# Floris–Tomasi surface form of the dispersion–repulsion energy

The dispersion–repulsion energy of a solute in a solvent of uniform density is a sum of integrals of pair potentials over all space outside the solute cavity. Each of these volume integrals equals an integral over the cavity surface. The energy is therefore fixed by the pair potentials, the solvent density and the position of that surface relative to the atoms of the solute.

## 1. Statement

### Premises and conventions

**P1. Sites.** The solute is rigid and consists of finitely many interaction sites $a$ at positions $\mathbf x_a$. Each solvent molecule carries $N_s$ sites of type $s$. The solvent is classical and in equilibrium at temperature $T$.

**P2. Pair additivity.** The dispersion–repulsion interaction $W$ is a sum, over all pairs of one solute site and one solvent site, of potentials $u_{as}(r)$ that are functions of the distance $r$ between the two sites. Each potential is continuous for $r>0$ and satisfies

$$\int_{r_0}^{\infty}|u_{as}(t)|\,t^2\,dt<\infty\qquad\text{for every } r_0>0. \tag{1}$$

**P3. Cavity.** The centres of the solvent sites of type $s$ are excluded from a bounded region $C_s$ with a piecewise smooth boundary $\Sigma_s$. Every solute site lies inside $C_s$, at a nonzero distance from $\Sigma_s$. The cavity need not be convex or connected. The unit normal $\hat{\mathbf n}$ on $\Sigma_s$ points **out of the cavity, into the solvent**.

**P4. Uniform solvent.** The reference state contains the solvent, the cavity and any electrostatic coupling between solute and solvent, but not $W$. In this state the mean number density of sites of type $s$ is zero inside $C_s$ and equals $N_s\rho$ everywhere outside it, out to infinity. Here $\rho$ is the number density of solvent molecules.

**P5. First order.** The dispersion–repulsion energy $G_{\rm dr}$ is defined as the term of first order in $W$ in the change of free energy when $W$ is added to the reference state. The work of forming the cavity and the electrostatic free energy belong to the reference state and are not part of $G_{\rm dr}$.

In every term that belongs to site $a$, the vector $\mathbf r=\mathbf x-\mathbf x_a$ runs from that site to the point of integration $\mathbf x$, and $r=|\mathbf r|$. A negative energy is stabilising.

### Result

Define the tail integral of each pair potential by

$$\Phi_{as}(r)=\int_r^{\infty}u_{as}(t)\,t^2\,dt. \tag{2}$$

Under P1–P5,

$$G_{\rm dr}=\rho\sum_s N_s\sum_a\oint_{\Sigma_s}\Phi_{as}(r)\,\frac{\mathbf r\cdot\hat{\mathbf n}}{r^3}\,dS. \tag{3}$$

For a finite sum of inverse powers, $u_{as}(r)=\sum_n c_n^{as}\,r^{-n}$ with every $n>3$, this is the **Floris–Tomasi surface form**

$$G_{\rm dr}=\rho\sum_s N_s\sum_a\sum_n\frac{c_n^{as}}{n-3}\oint_{\Sigma_s}\frac{\mathbf r\cdot\hat{\mathbf n}}{r^n}\,dS. \tag{4}$$

An attractive dispersion term is written $-d_6/r^6$, so that $c_6=-d_6$ with $d_6>0$. A repulsive term is written $c_{12}/r^{12}$ with $c_{12}>0$. For one solute site and one site per solvent molecule, $G_{\rm dr}=G_{\rm disp}+G_{\rm rep}$ with

$$G_{\rm disp}=-\frac{\rho\,d_6}{3}\oint_\Sigma\frac{\mathbf r\cdot\hat{\mathbf n}}{r^6}\,dS,\qquad G_{\rm rep}=\frac{\rho\,c_{12}}{9}\oint_\Sigma\frac{\mathbf r\cdot\hat{\mathbf n}}{r^{12}}\,dS. \tag{5}$$

If the repulsion is instead $Be^{-\kappa r}$, with $B>0$ and $\kappa>0$, then

$$G_{\rm rep}=\rho B\oint_\Sigma e^{-\kappa r}\left(\frac{1}{\kappa r}+\frac{2}{\kappa^2r^2}+\frac{2}{\kappa^3r^3}\right)\mathbf r\cdot\hat{\mathbf n}\,dS. \tag{6}$$

For a site at the centre of a spherical cavity of radius $R$, Eq. (5) reduces to

$$G_{\rm disp}=-\frac{4\pi\rho\,d_6}{3R^3},\qquad G_{\rm rep}=\frac{4\pi\rho\,c_{12}}{9R^9}. \tag{7}$$

By P3, $R$ is the distance of closest approach between the solute site and the centre of a solvent site.

## 2. Proof

### Step 1. The first-order free energy is a mean interaction energy

Add $\lambda W$ to the energy of the reference state, with a coupling parameter $0\le\lambda\le1$. Let $\langle\cdots\rangle_\lambda$ denote the equilibrium average at coupling $\lambda$; the averages below are assumed to exist. The ratio of the partition functions with and without the added term is the reference average of its Boltzmann factor. The change of free energy is therefore

$$\Delta G(\lambda)=-k_BT\,\ln\left\langle e^{-\lambda W/k_BT}\right\rangle_0. \tag{8}$$

Each differentiation with respect to $\lambda$ brings down a factor $-W/k_BT$ inside the average. Hence

$$\Delta G'(\lambda)=\langle W\rangle_\lambda,\qquad \Delta G''(\lambda)=-\frac{\langle W^2\rangle_\lambda-\langle W\rangle_\lambda^2}{k_BT}.$$

Since $\Delta G(0)=0$, Taylor's theorem with the integral form of the remainder gives

$$\Delta G(1)=\langle W\rangle_0-\frac{1}{k_BT}\int_0^1(1-\lambda)\left[\langle W^2\rangle_\lambda-\langle W\rangle_\lambda^2\right]d\lambda. \tag{9}$$

The first term is linear in $W$, and the remainder begins at second order. By P5, $G_{\rm dr}=\langle W\rangle_0$. The bracket in Eq. (9) is a variance and cannot be negative, so $\Delta G(1)\le G_{\rm dr}$. The first-order term is thus an upper bound on the full change of free energy from the same reference state, which is the Gibbs–Bogoliubov inequality.

### Step 2. The mean energy is a volume integral

Let $\mathbf y_{sj}$ be the position of the $j$th solvent site of type $s$. Introduce the microscopic density $\hat\rho_s(\mathbf x)=\sum_j\delta(\mathbf x-\mathbf y_{sj})$. By P2,

$$W=\sum_s\sum_a\sum_j u_{as}(|\mathbf y_{sj}-\mathbf x_a|)=\sum_s\sum_a\int\hat\rho_s(\mathbf x)\,u_{as}(r)\,dV.$$

The solute sites are fixed by P1, so the average acts on $\hat\rho_s$ and leaves $u_{as}(r)$ unchanged. By P4, $\langle\hat\rho_s\rangle_0$ is zero in the cavity and $N_s\rho$ outside. The constant comes out of the integral:

$$G_{\rm dr}=\rho\sum_sN_s\sum_aJ_{as},\qquad J_{as}=\int_{\text{outside }C_s}u_{as}(r)\,dV. \tag{10}$$

Each $J_{as}$ converges absolutely, because P3 keeps $r$ away from zero and Eq. (1) controls large $r$. The terms can be treated one at a time, and the indices $a$ and $s$ are dropped until the sum is restored.

### Step 3. The pair potential is a divergence

Let $f(r)$ be continuously differentiable for $r>0$. With $\nabla\cdot\mathbf r=3$ and $\nabla r=\mathbf r/r$, the product rule gives

$$\nabla\cdot\left[f(r)\,\mathbf r\right]=3f+r\frac{df}{dr}=\frac{1}{r^2}\frac{d}{dr}\left(r^3f\right). \tag{11}$$

Choose $f=\Phi/r^3$. The potential is continuous, so the fundamental theorem of calculus applies to Eq. (2) and gives $d\Phi/dr=-r^2u$. The vector field $\mathbf A=\Phi(r)\,\mathbf r/r^3$ then satisfies

$$\nabla\cdot\mathbf A=-u(r)\qquad(r>0). \tag{12}$$

The point $r=0$, where $\mathbf A$ is undefined, lies inside the cavity and is not in the region of integration.

### Step 4. The divergence theorem moves the integral to the surface

Take a sphere of radius $L$ about the solute site, large enough to enclose the whole cavity. Let $V_L$ be the region inside this sphere and outside the cavity. It is bounded, its boundary is piecewise smooth, and $\mathbf A$ is continuously differentiable on it and on its boundary. These are the conditions of the divergence theorem.

The boundary of $V_L$ has two parts. On the large sphere the normal pointing out of $V_L$ is $\mathbf r/r$, and the flux of $\mathbf A$ is $4\pi L^2\cdot\Phi(L)/L^2=4\pi\Phi(L)$. On $\Sigma$ the normal pointing out of $V_L$ points into the cavity, so it is $-\hat{\mathbf n}$. With Eq. (12),

$$\int_{V_L}u\,dV=-\int_{V_L}\nabla\cdot\mathbf A\,dV=\oint_\Sigma\mathbf A\cdot\hat{\mathbf n}\,dS-4\pi\Phi(L). \tag{13}$$

The surface term is positive in sign because the minus sign of Eq. (12) cancels the minus sign of the reversed normal. By Eq. (1), $\Phi(L)$ is the tail of a convergent integral and tends to zero as $L\to\infty$. In this limit

$$J=\oint_\Sigma\Phi(r)\,\frac{\mathbf r\cdot\hat{\mathbf n}}{r^3}\,dS. \tag{14}$$

Inserting Eq. (14) into Eq. (10) proves Eq. (3).

The upper limit in Eq. (2) is what removes the outer boundary. Adding a constant $K$ to $\Phi$ leaves Eq. (12) unchanged and adds $K\mathbf r/r^3$ to $\mathbf A$. By Gauss's law this field has the flux $4\pi K$ through any closed surface around the site. Both terms on the right of Eq. (13) then change by the same amount and their difference is unaffected, but the outer term vanishes at infinity just when $K=0$.

### Step 5. Inverse powers and the exponential

For $u=c_nr^{-n}$, condition (1) holds if $n>3$ and fails if $n\le3$. For $n>3$,

$$\Phi(r)=c_n\int_r^\infty t^{2-n}\,dt=\frac{c_n}{(n-3)\,r^{n-3}}.$$

Equation (12) becomes the identity $\nabla\cdot(\mathbf r/r^n)=(3-n)/r^n$, which is Eq. (11) with $f=r^{-n}$. Equation (14) becomes $J=c_nI_n$, with the geometric integral

$$I_n\equiv\int_{\text{outside }C}\frac{dV}{r^n}=\frac{1}{n-3}\oint_\Sigma\frac{\mathbf r\cdot\hat{\mathbf n}}{r^n}\,dS. \tag{15}$$

Equation (10) is linear in the potential, so summing over $n$, $a$ and $s$ proves Eq. (4). The cases $n=6$ and $n=12$ give Eq. (5).

For $u=Be^{-\kappa r}$, two integrations by parts give

$$\Phi(r)=B\int_r^\infty t^2e^{-\kappa t}\,dt=Be^{-\kappa r}\left(\frac{r^2}{\kappa}+\frac{2r}{\kappa^2}+\frac{2}{\kappa^3}\right).$$

Dividing by $r^3$ and inserting the result into Eq. (14) proves Eq. (6).

### Step 6. The centred sphere

On a sphere of radius $R$ centred on the site, $r=R$ and $\mathbf r\cdot\hat{\mathbf n}=R$ at every point. The integrand of Eq. (14) is the constant $\Phi(R)/R^2$, and the area is $4\pi R^2$. Hence

$$J=4\pi\Phi(R),\qquad I_n=\frac{4\pi}{(n-3)\,R^{n-3}}. \tag{16}$$

Multiplying $I_6$ by $-\rho d_6$ and $I_{12}$ by $\rho c_{12}$ proves Eq. (7). ∎

## 3. Consequences

### Signed solid angles

The factor $\mathbf r\cdot\hat{\mathbf n}\,dS/r^3$ is the solid angle that the element $dS$ subtends at the site, with a sign. It is positive where a ray from the site leaves the cavity and negative where the ray enters it again.

Consider a ray that crosses $\Sigma$ at the distances $r_1<r_2<\dots<r_{2m+1}$. The number of crossings is odd, since the ray starts inside the cavity and ends outside. The ray runs through solvent from $r_1$ to $r_2$, from $r_3$ to $r_4$, and so on, and finally from $r_{2m+1}$ to infinity. By Eq. (2), its contribution to $J$ per unit solid angle is

$$\int_{\text{solvent}}u(t)\,t^2\,dt=\Phi(r_1)-\Phi(r_2)+\dots+\Phi(r_{2m+1}). \tag{17}$$

These are the terms that Eq. (14) assigns to the same crossings. Each exit counts all space beyond it as solvent, and each re-entry subtracts the space beyond it. For a cavity that is not convex, the surface elements with $\mathbf r\cdot\hat{\mathbf n}<0$ must therefore be kept with their sign.

### Sign, scaling and bounds

The volume integrand in Eq. (15) is positive, so $I_n>0$ for every cavity allowed by P3. Thus $G_{\rm disp}<0$ and $G_{\rm rep}>0$, whatever the signs of the individual surface elements.

Enlarging the cavity about the site by a factor $k$ multiplies $\mathbf r$ by $k$ and $dS$ by $k^2$, and so multiplies $I_n$ by $k^{3-n}$. At fixed shape, $G_{\rm disp}$ varies as the power $-3/2$ of the cavity area and the $r^{-12}$ repulsion as the power $-9/2$. Although both are surface integrals, neither is proportional to the area.

Let $r_{\min}$ be the least distance from the site to $\Sigma$. Let $R_V$ be the radius of the ball whose volume equals that of the cavity. Then

$$\frac{4\pi}{(n-3)\,R_V^{\,n-3}}\le I_n\le\frac{4\pi}{(n-3)\,r_{\min}^{\,n-3}}. \tag{18}$$

For the upper bound, note that the ball of radius $r_{\min}$ about the site lies within the cavity. Its exterior contains all the solvent, and Eq. (16) gives the integral over that exterior.

For the lower bound, centre the ball of radius $R_V$ on the site. Changing the cavity from this ball to $C$ adds solvent in the part of the ball outside $C$, where $r^{-n}\ge R_V^{-n}$. It removes solvent from the part of $C$ outside the ball, where $r^{-n}\le R_V^{-n}$. The two parts have equal volumes, so $I_n$ cannot decrease. Among cavities of a given volume, the centred sphere gives the smallest magnitude of the dispersion energy.

### Dependence on the radius

For the centred sphere with one site per solvent molecule, $G_{\rm dr}=4\pi\rho\,\Phi(R)$ by Eq. (16). At fixed $\rho$, therefore,

$$\frac{dG_{\rm dr}}{dR}=-4\pi\rho R^2u(R). \tag{19}$$

Write the 12–6 potential in the Lennard-Jones form $u=4\varepsilon[(\sigma/r)^{12}-(\sigma/r)^6]$, so that $d_6=4\varepsilon\sigma^6$ and $c_{12}=4\varepsilon\sigma^{12}$. Equation (7) gives

$$G_{\rm dr}=16\pi\rho\,\varepsilon\sigma^3\left[\frac19\left(\frac{\sigma}{R}\right)^9-\frac13\left(\frac{\sigma}{R}\right)^3\right],\qquad\frac{G_{\rm rep}}{|G_{\rm disp}|}=\frac13\left(\frac{\sigma}{R}\right)^6. \tag{20}$$

The two contributions cancel at $R=3^{-1/6}\sigma$. The potential is positive for $R<\sigma$ and negative for $R>\sigma$. By Eq. (19), $G_{\rm dr}$ falls in the first range and rises in the second. Its minimum lies at $R=\sigma$ and has the value $-32\pi\rho\varepsilon\sigma^3/9$.

### A site displaced from the centre of a sphere

Let the site lie at a distance $b$ from the centre, with $0<b<R$. Let $\mu$ be the cosine of the angle, measured at the centre, between the displacement and the direction of a surface point. Then

$$r^2=R^2+b^2-2Rb\mu,\qquad\mathbf r\cdot\hat{\mathbf n}=R-b\mu.$$

A band of width $d\mu$ has the area $2\pi R^2d\mu$, and Eq. (15) becomes

$$I_n=\frac{2\pi R^2}{n-3}\int_{-1}^{1}\frac{R-b\mu}{(R^2+b^2-2Rb\mu)^{n/2}}\,d\mu. \tag{21}$$

Change the variable to $r$ and write $D=R^2-b^2$. The relation for $r^2$ gives $d\mu=-r\,dr/(Rb)$ and $R-b\mu=(D+r^2)/(2R)$. As $\mu$ runs from $-1$ to $1$, $r$ runs from $R+b$ to $R-b$, so

$$I_n=\frac{\pi}{(n-3)\,b}\int_{R-b}^{R+b}\left(D\,r^{1-n}+r^{3-n}\right)dr.$$

For $n\ne4$ the integration gives

$$I_n=\frac{\pi}{(n-3)\,b}\left[D\,\frac{(R-b)^{2-n}-(R+b)^{2-n}}{n-2}+\frac{(R-b)^{4-n}-(R+b)^{4-n}}{n-4}\right]. \tag{22}$$

For $n=6$ the two terms in the bracket are $2Rb(R^2+b^2)/D^3$ and $2Rb/D^2$. Their sum is $4R^3b/D^3$, and

$$I_6=\frac{4\pi R^3}{3\,(R^2-b^2)^3}. \tag{23}$$

For $n=12$ the binomial theorem gives the two terms as

$$\frac{2Rb}{D^9}\left(R^8+12R^6b^2+\tfrac{126}{5}R^4b^4+12R^2b^6+b^8\right),\qquad\frac{2Rb}{D^8}\left(R^6+7R^4b^2+7R^2b^4+b^6\right).$$

Over the common denominator $D^9$ the terms in $b^8$ cancel, leaving

$$I_{12}=\frac{4\pi R^3\left(5R^6+45R^4b^2+63R^2b^4+15b^6\right)}{45\,(R^2-b^2)^9}. \tag{24}$$

Both expressions reduce to Eq. (16) as $b\to0$. Both increase with $b$, in agreement with the lower bound in Eq. (18). If $R\to\infty$ at a fixed gap $h=R-b$, then $D=h(2R-h)$ and Eq. (23) tends to $\pi/(6h^3)$. A site at a distance $h$ from a flat solvent boundary thus has $G_{\rm disp}=-\pi\rho d_6/(6h^3)$.

### Sum over surface elements

Divide $\Sigma$ into $M$ elements, or tesserae. Element $k$ has the area $\Delta S_k$ and a representative point at $\mathbf r_k$ from the site, where the normal is $\hat{\mathbf n}_k$. The Riemann sum for Eq. (15) is

$$I_n^{(M)}=\frac{1}{n-3}\sum_{k=1}^{M}\frac{\mathbf r_k\cdot\hat{\mathbf n}_k}{r_k^{\,n}}\,\Delta S_k. \tag{25}$$

By P3 the integrand is bounded and piecewise continuous, so the sum tends to $I_n$ as the largest element diameter tends to zero. For the centred sphere the integrand is constant, and every division gives Eq. (16).

For the displaced site the integrand is constant around each circle of fixed $\mu$, so whole bands can serve as elements. With $M$ bands of equal area $4\pi R^2/M$,

$$I_n^{(M)}=\frac{4\pi R^2}{(n-3)\,M}\sum_{k=1}^{M}\frac{R-b\mu_k}{(R^2+b^2-2Rb\mu_k)^{n/2}},\qquad\mu_k=-1+\frac{2k-1}{M}. \tag{26}$$

This is the composite midpoint rule for Eq. (21). The integrand is smooth for $b<R$, so the error is of order $M^{-2}$.

## 4. Numerical illustration: Cl⁻ in water

Represent the chloride ion by one site and each water molecule by one site, so that $N_s=1$. The two interact through a Lennard-Jones potential, and the cavity is a sphere. All values in the following table are assumed parameters, and the results are those of this model. Energies are given per mole of ions.

| Assumed parameter | Value |
|---|---|
| Solvent number density $\rho$ | 33 nm⁻³ |
| Well depth $\varepsilon$ | 0.5 kJ/mol |
| Zero of the pair potential $\sigma$ | 0.38 nm |
| Cavity radius $R$ | 0.35 nm |
| Displacement $b$ in the off-centre case | 0.05 nm |

The potential coefficients are $d_6$ = 0.00602 kJ nm⁶/mol and $c_{12}$ = 1.81 × 10⁻⁵ kJ nm¹²/mol. The cavity has an area of 1.54 nm².

With the ion at the centre, Eq. (5) assigns the constant energies per unit area $-\rho d_6/(3R^5)$ to dispersion and $\rho c_{12}/(9R^{11})$ to repulsion. Multiplying them by the area gives Eq. (7). With the ion displaced, the energies are $-\rho d_6I_6$ and $\rho c_{12}I_{12}$, from Eqs. (23) and (24).

| Term | Centred, per area (kJ mol⁻¹ nm⁻²) | Centred (kJ/mol) | Displaced (kJ/mol) |
|---|---|---|---|
| Dispersion | -12.61 | -19.41 | -20.65 |
| Repulsion | 6.89 | 10.60 | 15.17 |
| Sum | -5.73 | -8.81 | -5.48 |

For the centred ion, repulsion cancels a fraction 0.546 of the dispersion energy, in accordance with Eq. (20), and the sum is stabilising. The assumed radius is smaller than $\sigma$, so the pair potential at the surface is positive: $u(R)$ = 2.09 kJ/mol. By Eq. (19), the energy changes with the radius at a rate of −106 kJ mol⁻¹ nm⁻¹. It would reach its minimum of −10.1 kJ/mol at $R=\sigma$.

This minimum is strongly asymmetric, as the plot of $G_{\rm dr}$ and its two parts against $R$ shows for the centred ion at fixed $\rho$ = 33 nm⁻³, $\varepsilon$ = 0.5 kJ/mol and $\sigma$ = 0.38 nm. Towards smaller radii the $R^{-9}$ repulsion rises steeply and makes the sum positive below $R=3^{-1/6}\sigma$ = 0.316 nm. Towards larger radii the repulsion dies away, and the sum follows the $R^{-3}$ dispersion term slowly to zero from below.

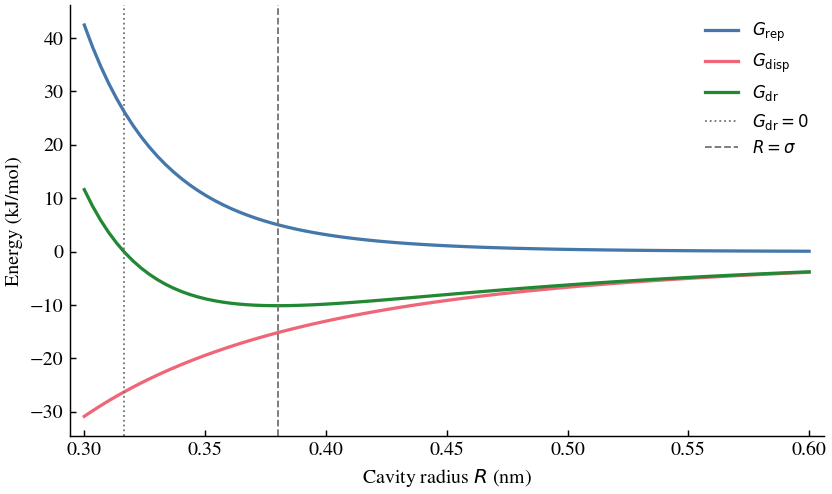

Displacing the ion multiplies the dispersion energy by 1.06 and the repulsion energy by 1.43. The gain in repulsion exceeds the gain in attraction, and $G_{\rm dr}$ rises by 3.33 kJ/mol.

For the displaced ion, the band sum (26) gives $G_{\rm dr}^{(M)}=\rho\,[c_{12}I_{12}^{(M)}-d_6I_6^{(M)}]$:

| Bands $M$ | $G_{\rm dr}^{(M)}$ (kJ/mol) | $G_{\rm dr}^{(M)}-G_{\rm dr}$ (kJ/mol) |
|---|---|---|
| 8 | -5.591 | −0.11 |
| 16 | -5.509 | −0.028 |
| 32 | -5.488 | −0.0070 |

Going from 16 to 32 bands divides the error by 3.99, close to the factor 4 of an $M^{-2}$ law. The sums converge to the closed-form value of -5.481 kJ/mol, which equals the volume integral (10) over the whole solvent.